# Bias error of the coupling ratio extracted from subthreshold swings

## Problem

The control-gate coupling ratio of a NAND floating-gate cell is estimated from the subthreshold swing $S_C$ of the cell and the swing $S_D$ of a matched dummy transistor. The dummy has the same channel, p-well and tunnel oxide, but its floating gate is contacted and driven directly. The estimate is

$$\alpha_S=\frac{S_D}{S_C},$$

with both swings read at the same drain current. The quantity wanted is the strong-inversion coupling $\alpha$: the change in floating-gate potential per unit change in control-gate voltage when an inverted channel holds the surface potential fixed.

The cell is a model device with the assumed parameters below, and all numerical results belong to this model. Capacitances and charges are per unit channel area.

| Assumed parameter | Value |
|---|---|
| Oxide permittivity $\varepsilon_{ox}$ | 4 $\varepsilon_0$ |
| Semiconductor permittivity $\varepsilon_s$ | 12 $\varepsilon_0$ |
| Intrinsic carrier density $n_i$ | 1 × 10¹⁰ cm⁻³ |
| Acceptor density of the p-well $N_A$ | 1 × 10¹⁶ cm⁻³ |
| Tunnel-oxide thickness $t_{ox}$ | 8 nm |
| Oxide-equivalent interpoly thickness $t_{PP}$ | 12 nm |
| Ratio $r$ of interpoly area to channel area | 2.5 |
| Parasitic floating-gate capacitance $C_p$ | 1 fF/µm² |

The temperature is $T$ = 300 K. With $q$ the elementary charge, define $V_t=k_BT/q$ and $\phi_F=V_t\ln(N_A/n_i)$. Potentials are measured from the neutral well, and the surface potential $\psi_s$ is positive toward inversion. The swings are read in weak inversion at $\psi_s=\tfrac32\phi_F+V_{SB}$, where the reverse source-to-well bias $V_{SB}$ is zero unless stated otherwise.

Use these premises:

- The electrostatics under the gate is one-dimensional, the well is uniformly doped, the gates are ideal conductors, and there are no interface traps.
- In weak inversion the depletion approximation applies, and the inversion charge is left out of the charge balance.
- The subthreshold current is $I_D=I_0\exp(\psi_s/V_t)$, where $I_0$ is independent of gate voltage and equal in both devices.
- During a sweep the stored charge is constant. The source, drain, well and all conductors reached through $C_p$ stay at fixed potentials.

**(a)** Derive $\alpha$, $\alpha_S$ and the relative bias $\delta=\alpha_S/\alpha-1$.

**(b)** Evaluate them. Find the true and the estimated rise in tunnel-oxide field for a control-gate step of 1 V with the channel inverted.

**(c)** Find how the bias depends on the well doping.

**(d)** Recover $\alpha$ using a second pair of swings at $V_{SB}$ = 2 V. Find its uncertainty if each swing has an independent random error with standard deviation $\sigma$ = 0.1 mV/decade.

## Solution

### (a) The two coupling ratios

Let $C_{PP}$ be the interpoly capacitance between control gate and floating gate, and $C_{ox}$ the tunnel-oxide capacitance. The stored charge is the sum of the charges on the three capacitors attached to the floating gate:

$$Q_{FG}=C_{PP}(V_{FG}-V_{CG})+C_p(V_{FG}-V_p)+C_{ox}(V_{FG}-V_{FB}-\psi_s).$$

Here $V_p$ is the fixed potential behind $C_p$ and $V_{FB}$ is the flat-band voltage. Other work-function differences are set to zero. Differentiating at constant $Q_{FG}$ gives

$$C_{PP}\,dV_{CG}=C_T\,dV_{FG}-C_{ox}\,d\psi_s,\qquad C_T=C_{PP}+C_p+C_{ox}.\tag{1}$$

**Strong inversion.** With $d\psi_s=0$, Eq. (1) yields

$$\alpha=\frac{C_{PP}}{C_{PP}+C_p+C_{ox}}.\tag{2}$$

**Weak inversion.** The surface potential now moves with the gate. Gauss's law equates the charge on the tunnel oxide to the magnitude of the depletion charge:

$$C_{ox}(V_{FG}-V_{FB}-\psi_s)=\sqrt{2q\varepsilon_sN_A\psi_s}.$$

The derivative of the right side with respect to $\psi_s$ is the depletion capacitance,

$$C_d=\frac{\varepsilon_s}{W_d},\qquad W_d=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}},$$

where $W_d$ is the depletion width. Hence $C_{ox}(dV_{FG}-d\psi_s)=C_d\,d\psi_s$, or

$$d\psi_s=\frac{dV_{FG}}{n},\qquad n=1+\frac{C_d}{C_{ox}}.\tag{3}$$

Inserting Eq. (3) into Eq. (1) gives

$$C_{PP}\,dV_{CG}=\left(C_T-\frac{C_{ox}}{n}\right)dV_{FG}=(C_{PP}+C_p+C_s)\,dV_{FG},\tag{4}$$

where

$$C_s=C_{ox}\left(1-\frac1n\right)=\frac{C_{ox}C_d}{C_{ox}+C_d}.$$

The channel therefore loads the floating gate with the series combination of $C_{ox}$ and $C_d$.

**The swings.** A swing is the change in driven-gate voltage per decade of current. One decade requires a change $S_0=V_t\ln 10$ in $\psi_s$. Equal currents in the two devices mean equal $\psi_s$, and thus equal $C_d$ and $n$. Equations (3) and (4) then give

$$S_D=nS_0,\qquad S_C=nS_0\,\frac{C_T-C_{ox}/n}{C_{PP}}.\tag{5}$$

The factor $nS_0$ cancels in the ratio:

$$\boxed{\alpha_S=\frac{C_{PP}}{C_{PP}+C_p+\dfrac{C_{ox}C_d}{C_{ox}+C_d}}}\tag{6}$$

By Eq. (4), this is $dV_{FG}/dV_{CG}$ in weak inversion. Since $C_s<C_{ox}$ for every finite $C_d$, it exceeds $\alpha$. Dividing Eq. (6) by Eq. (2) gives the bias:

$$\boxed{\delta=\frac{C_T}{C_T-C_{ox}/n}-1=\frac{C_{ox}}{nC_T-C_{ox}}>0}\tag{7}$$

### (b) Numerical values

The dielectric capacitances are

- $C_{ox}=\varepsilon_{ox}/t_{ox}$ = 4.427 fF/µm²,
- $C_{PP}=r\varepsilon_{ox}/t_{PP}$ = 7.378 fF/µm²,
- $C_T=C_{PP}+C_p+C_{ox}$ = 12.81 fF/µm².

Equation (2) gives

$\alpha$ = (7.378 fF/µm²)/(12.81 fF/µm²) = **0.576**.

With $V_t$ = 25.85 mV, the Fermi potential is $\phi_F$ = 0.357 V and the reading point is $\psi_s$ = 0.536 V. There $W_d$ = 267 nm and $C_d$ = 0.399 fF/µm², so that $n$ = 1.090 and $C_s$ = 0.366 fF/µm².

With $S_0$ = 59.53 mV/decade, the swings of Eq. (5) give

$\alpha_S$ = (64.89 mV/decade)/(76.90 mV/decade) = **0.844**.

The bias is $\delta$ = **46.4 %**.

With the channel inverted and the stored charge fixed, a control-gate step raises the tunnel-oxide field by $\Delta E=\alpha\,\Delta V_{CG}/t_{ox}$. For the 1 V step this is 0.720 MV/cm. Using $\alpha_S$ in place of $\alpha$ predicts 1.05 MV/cm, too high by the same fraction $\delta$.

### (c) Dependence on well doping

By Eq. (7), $\delta$ falls monotonically as $C_d$ grows and tends to zero as $C_d\to\infty$. In the opposite limit, $C_d\to0$,

$$\alpha_S\to\frac{C_{PP}}{C_{PP}+C_p},\qquad \delta\to\delta_{\max}=\frac{C_{ox}}{C_{PP}+C_p}.$$

In this limit the tunnel-oxide capacitance drops out of the swing ratio. For the model cell the limiting values are 0.881 and 52.8 %.

The table repeats the calculation for other assumed dopings, each at its own $\psi_s=\tfrac32\phi_F$. The coupling $\alpha$ = 0.576 is the same in every row.

| $N_A$ (cm⁻³) | $C_d$ (fF/µm²) | $\alpha_S$ | $\delta$ (%) |
|---|---|---|---|
| 1 × 10¹⁵ | 0.138 | 0.867 | 50.4 |
| 1 × 10¹⁶ | 0.399 | 0.844 | 46.4 |
| 1 × 10¹⁷ | 1.17 | 0.793 | 37.7 |
| 1 × 10¹⁸ | 3.45 | 0.715 | 24.1 |

Lighter doping widens the depletion layer, lowers $C_d$ and pushes the bias toward $\delta_{\max}$.

How close does heavier doping bring the swing estimate to the true coupling? The plot shows $\alpha_S$ and $\alpha$ against $N_A$ at $T$ = 300 K and $V_{SB}=0$, with $C_{PP}$, $C_p$ and $C_{ox}$ fixed and each doping read at its own $\psi_s=\tfrac32\phi_F$. The estimate stays near its limit of 0.881 in lightly doped wells and falls as the doping rises, but at $N_A$ = 1 × 10¹⁸ cm⁻³ it is still 0.715, well above the constant $\alpha$ = 0.576.

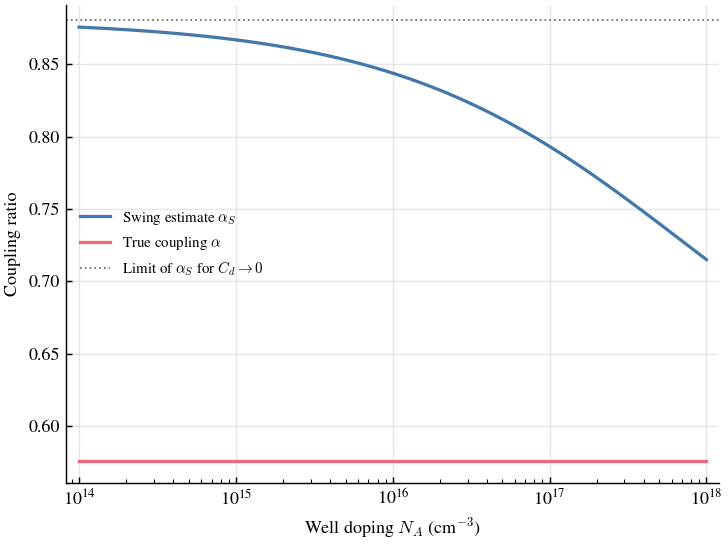

### (d) Removing the bias

Expanding $S_C$ in Eq. (5) and using Eq. (2) gives

$$S_C=\frac{S_D}{\alpha}-S_0\,\frac{C_{ox}}{C_{PP}}.\tag{8}$$

Reverse well bias changes $C_d$, and with it both swings, but leaves $\alpha$ and the last term unchanged. The points $(S_D,S_C)$ therefore lie on a straight line of slope $1/\alpha$ that misses the origin. Subtracting Eq. (8) for two well biases at the same temperature removes the intercept:

$$\alpha=\frac{\Delta S_D}{\Delta S_C}=\frac{S_{D,1}-S_{D,2}}{S_{C,1}-S_{C,2}}.\tag{9}$$

| Reading | $V_{SB}$ (V) | $C_d$ (fF/µm²) | $S_D$ (mV/decade) | $S_C$ (mV/decade) |
|---|---|---|---|---|
| 1 | 0 | 0.399 | 64.886 | 76.895 |
| 2 | 2 | 0.183 | 61.990 | 71.869 |

Equation (9) gives

$\alpha$ = (2.896 mV/decade)/(5.026 mV/decade) = **0.576**,

in agreement with part (b).

Each difference has standard deviation $\sqrt2\,\sigma$. First-order error propagation, with $\Delta S_C=\Delta S_D/\alpha$, gives

$$\frac{\sigma_\alpha}{\alpha}=\sqrt{\frac{2\sigma^2}{\Delta S_D^2}+\frac{2\sigma^2}{\Delta S_C^2}}=\frac{\sigma\sqrt{2(1+\alpha^2)}}{\Delta S_D}.$$

For $\sigma$ = 0.1 mV/decade the relative uncertainty is **5.64 %**, smaller than the 46.4 % bias that the second reading removes. Because $\Delta S_D=S_0(C_{d,1}-C_{d,2})/C_{ox}$ is less than $S_0C_{d,1}/C_{ox}$, the small depletion capacitance that raises the bias in a lightly doped well also limits the swing difference available to correct it.